# Shot noise of a planar gap with finite transit time

**Conventions and premises.** Carriers of charge magnitude $q$ enter a planar gap of width $d$ and uniform permittivity $\varepsilon$, and cross it at constant velocity $v$ in the transit time $\tau=d/v$. The bounding planes are conducting, wide compared with $d$, and held at constant potentials. The fields are quasi-static. The entry times form a stationary Poisson process of rate $\lambda$. The Fourier transform is $G(f)=\int g(t)\,e^{-i2\pi ft}\,dt$. The spectral density $S_I(f)$ is one-sided: it is defined for $f>0$, and its integral over positive frequencies is the variance of the current.

## Problem 1: The current pulse of one carrier

Find the current $g(t)$ that a single carrier drives through the external circuit while it crosses the gap.

**Solution.** Take a positive carrier at distance $x$ from the entry plane. To find the charge it induces on the exit plane, first replace it by a uniform sheet of charge density $\sigma$ at the same $x$. Let $E_1$ be the field between the entry plane and the sheet, and $E_2$ the field between the sheet and the exit plane. The constant voltage is accounted for separately by superposition, so the sheet's own field satisfies

$$E_1x+E_2(d-x)=0,\qquad \varepsilon(E_2-E_1)=\sigma .$$

The solution is

$$E_1=-\frac{\sigma}{\varepsilon}\,\frac{d-x}{d},\qquad E_2=\frac{\sigma}{\varepsilon}\,\frac{x}{d}.$$

The surface charge density on the exit plane is $-\varepsilon E_2=-\sigma x/d$. By lateral translation symmetry, every carrier in the sheet induces the same total charge on that plane. A single carrier therefore induces

$$Q_2=-q\,\frac{x}{d}.$$

The permittivity has cancelled. The applied voltage and any fixed space charge add a constant to $Q_2$ and drive no current.

During the flight no carrier charge reaches the exit plane. The current leaving it through the external wire is then

$$g=-\frac{dQ_2}{dt}=\frac{qv}{d}=\frac{q}{\tau}\qquad(0<t<\tau).$$

On arrival the carrier cancels the induced charge $-q$, so the external current has no extra impulse at that instant. The pulse is a rectangle of height $q/\tau$, duration $\tau$ and area $q$. For negative carriers the sign of the current reverses, and the reference direction is reversed with it, so that $g$ stays positive.

## Problem 2: The spectrum of the pulse

Compute $G(f)$ and $|G(f)|^2$ for the rectangular pulse.

**Solution.** Direct integration gives

$$G(f)=\frac{q}{\tau}\int_0^\tau e^{-i2\pi ft}\,dt=q\,\frac{1-e^{-i2\pi f\tau}}{i2\pi f\tau}.$$

Taking the factor $e^{-i\pi f\tau}$ out of the numerator leaves $2i\sin(\pi f\tau)$, so

$$G(f)=q\,e^{-i\pi f\tau}\,\frac{\sin(\pi f\tau)}{\pi f\tau},\qquad |G(f)|^2=q^2\left[\frac{\sin(\pi f\tau)}{\pi f\tau}\right]^2 .$$

The phase factor is the delay $\tau/2$ of the pulse centre. It drops out of the squared magnitude.

## Problem 3: From independent pulses to a spectral density

The total current is $i(t)=\sum_k g(t-t_k)$, with Poisson entry times $t_k$. Find its mean, its autocovariance and its spectral density for a pulse $g$ of finite duration.

**Solution.** Divide the time axis into cells of length $\Delta$ at times $t_j$. The numbers of entries $n_j$ in different cells are independent, and each has mean $\lambda\Delta$ and variance $\lambda\Delta$. As $\Delta\to0$, the current becomes $i(t)=\sum_j n_j\,g(t-t_j)$. Its mean is

$$I=\lambda\int g(t)\,dt=\lambda q .$$

In the covariance, independence removes the terms with two different cells, and each remaining term carries the variance $\lambda\Delta$:

$$C(s)=\langle i(t)\,i(t+s)\rangle-I^2=\lambda\int g(t)\,g(t+s)\,dt .$$

The Wiener–Khinchin theorem gives the one-sided density of a stationary process as

$$S_I(f)=2\int_{-\infty}^{\infty}C(s)\,e^{-i2\pi fs}\,ds .$$

Insert $C(s)$ and substitute $u=t+s$. The double integral factorises into $G(f)\,G^*(f)$, because $g$ is real. Hence

$$S_I(f)=2\lambda\,|G(f)|^2 .$$

## Problem 4: The transit-time spectrum

Combine the preceding results. Confirm the spectrum from the autocovariance, and express the variance through the number of carriers in transit.

**Solution.** With $\lambda=I/q$ and the pulse spectrum of Problem 2,

$$\boxed{S_I(f)=2qI\left[\frac{\sin(\pi f\tau)}{\pi f\tau}\right]^2}$$

For the second route, two rectangles displaced by $s$ overlap for a time $\tau-|s|$ when $|s|<\tau$, and do not overlap otherwise. Therefore

$$C(s)=\frac{qI}{\tau}\left(1-\frac{|s|}{\tau}\right)\qquad(|s|<\tau),$$

and $C(s)=0$ for $|s|\ge\tau$. Since $C$ is even,

$$S_I(f)=\frac{4qI}{\tau}\int_0^\tau\left(1-\frac{s}{\tau}\right)\cos(2\pi fs)\,ds
=\frac{4qI}{\tau}\,\frac{1-\cos(2\pi f\tau)}{(2\pi f)^2\tau}.$$

The identity $1-\cos(2\pi f\tau)=2\sin^2(\pi f\tau)$ turns this into the boxed result.

The variance is $C(0)=qI/\tau$. It is finite because the pulses have finite height. The mean number of carriers in transit is $N=\lambda\tau=I\tau/q$, so the relative rms fluctuation over all frequencies is

$$\frac{\sqrt{C(0)}}{I}=\sqrt{\frac{q}{I\tau}}=\frac{1}{\sqrt N}.$$

## Problem 5: The gap as a moving average

Compare the terminal current with the particle current $i_{\rm e}(t)$ through the entry plane, and explain the reduction of the noise at high frequency.

**Solution.** A carrier passes the entry plane as a pulse $q\,\delta(t-t_k)$, whose transform has magnitude $q$ at every frequency. The argument of Problem 3, applied to the limit of ever shorter pulses of area $q$, gives $i_{\rm e}$ the white density $2qI$.

At time $t$ the gap holds the carriers that entered during the preceding interval $\tau$, and each contributes $q/\tau$ to the terminal current:

$$i(t)=\frac1\tau\int_0^\tau i_{\rm e}(t-u)\,du .$$

This is a linear, time-invariant filter. Acting on $e^{i2\pi ft}$, it multiplies the input by

$$H(f)=\frac1\tau\int_0^\tau e^{-i2\pi fu}\,du=e^{-i\pi f\tau}\,\frac{\sin(\pi f\tau)}{\pi f\tau}.$$

The terminal density is $|H(f)|^2\,2qI$, which is again the boxed result. The entries remain uncorrelated. The reduction comes from averaging their current over the transit time. When $f\tau=1$, the average extends over one full period and the component at $f$ cancels.

## Problem 6: Low-frequency limit, half-value point and first zero

Let $x=\pi f\tau$ and $r(x)=(\sin x/x)^2$, so that $S_I=2qI\,r$. Find the low-frequency limit with a bound on the deviation from it, the frequency at which $r$ first falls to one half, and the first zero.

**Solution.** Since $\sin x/x\to1$ as $x\to0$, the density tends to the Schottky value $2qI$. For a bound, write $r=(1-\cos2x)/(2x^2)$ and use the inequality $\cos y\le1-y^2/2+y^4/24$, which holds for every real $y$. With $y=2x$,

$$1-r(x)\le\frac{x^2}{3}=\frac{(\pi f\tau)^2}{3}.$$

The density is thus within a fraction $\delta$ of the Schottky value whenever

$$f\le f_\delta=\frac{\sqrt{3\delta}}{\pi\tau}.$$

On $0<x<\pi$ the derivative of $\sin x/x$ is $(x\cos x-\sin x)/x^2$. Its numerator vanishes at $x=0$ and has the derivative $-x\sin x<0$, so it is negative throughout the interval. Hence $r$ falls steadily from 1 to 0 and passes through one half once. The root of $\sin^2x=x^2/2$ in this interval is $x_{1/2}=$ 1.392, which gives $f_{1/2}\tau=x_{1/2}/\pi=$ 0.4429.

The zeros are at $f\tau=1,2,3,\dots$, where the sine vanishes and the denominator does not. The first is

$$f_0=\frac1\tau=\frac vd .$$

## Problem 7: An InP collector depletion layer

A model InP collector depletion layer is 200 nm thick and carries a current of 10 mA. Its electrons cross at an assumed saturated velocity of 100 km/s, taken as constant over the whole layer. The layer edges act as the conducting planes of Problem 1, the electron entries are Poissonian, and the terminals are short-circuited for the fluctuating current. Find the characteristic frequencies and the noise current density.

**Solution.** For electrons $q=e$. The transit time is

$$\tau=\frac dv,$$

with the value 2 ps. The results of Problem 6 then give:

- The first zero is at $f_0=$ 500 GHz.
- The density has fallen to half the Schottky value at $f_{1/2}=$ 221 GHz.
- For $\delta=$ 0.01, the density is within this fraction of the Schottky value up to $f_\delta=$ 27.6 GHz.

The Schottky density is $2eI=$ 3.20 × 10⁻²¹ A²/Hz. Its square root is 56.6 pA/√Hz. At finite frequency this amplitude density is multiplied by $|\sin(\pi f\tau)/(\pi f\tau)|$:

| Frequency (GHz) | $S_I/(2eI)$ | $\sqrt{S_I}$ (pA/√Hz) |
|---:|---:|---:|
| 30 | 0.988 | 56.3 |
| 100 | 0.875 | 53.0 |
| 200 | 0.573 | 42.8 |
| 400 | 0.0547 | 13.2 |

At 100 GHz, the white-noise formula $2eI$ would overestimate the spectral density of this model by 14.3 %.

The mean number of electrons in transit is $N=I\tau/e=$ 1.25 × 10⁵. By Problem 4, the relative rms current fluctuation over all frequencies is $1/\sqrt N$, or 0.283 %.

These values belong to the model with the assumed velocity. All three characteristic frequencies are proportional to $v/d$: halving the layer thickness at the same velocity doubles each of them, while the low-frequency density $2eI$ stays unchanged at the same current. The dielectric constant of InP does not enter, since the permittivity cancelled from the induced charge in Problem 1.

The plot below shows $S_I/(2eI)$ against frequency for the layer of 200 nm and for one of half that thickness, both at the assumed velocity of 100 km/s. Both curves start from the Schottky value, but the thinner layer keeps its noise to higher frequencies: the half-value point moves from 221 GHz to 443 GHz, and the first zero also doubles in frequency. Beyond its first zero, the density of the thicker layer returns only in a low side lobe.

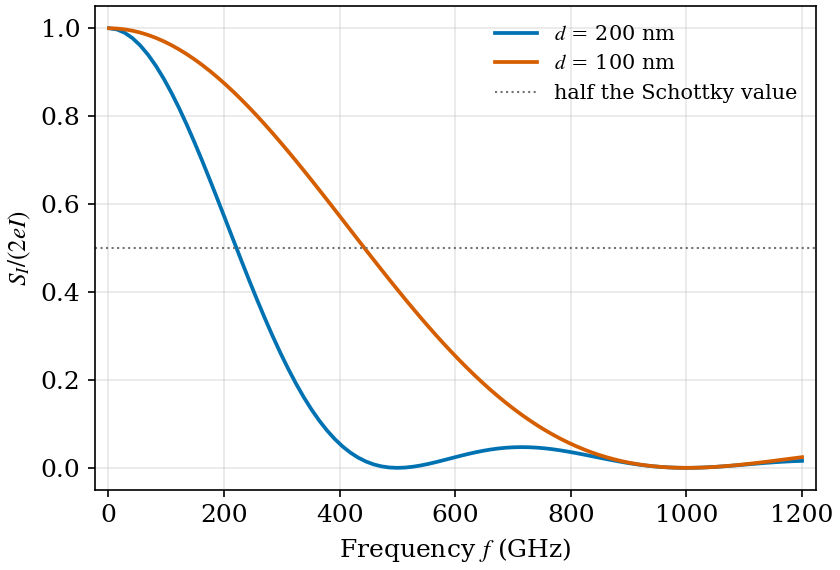

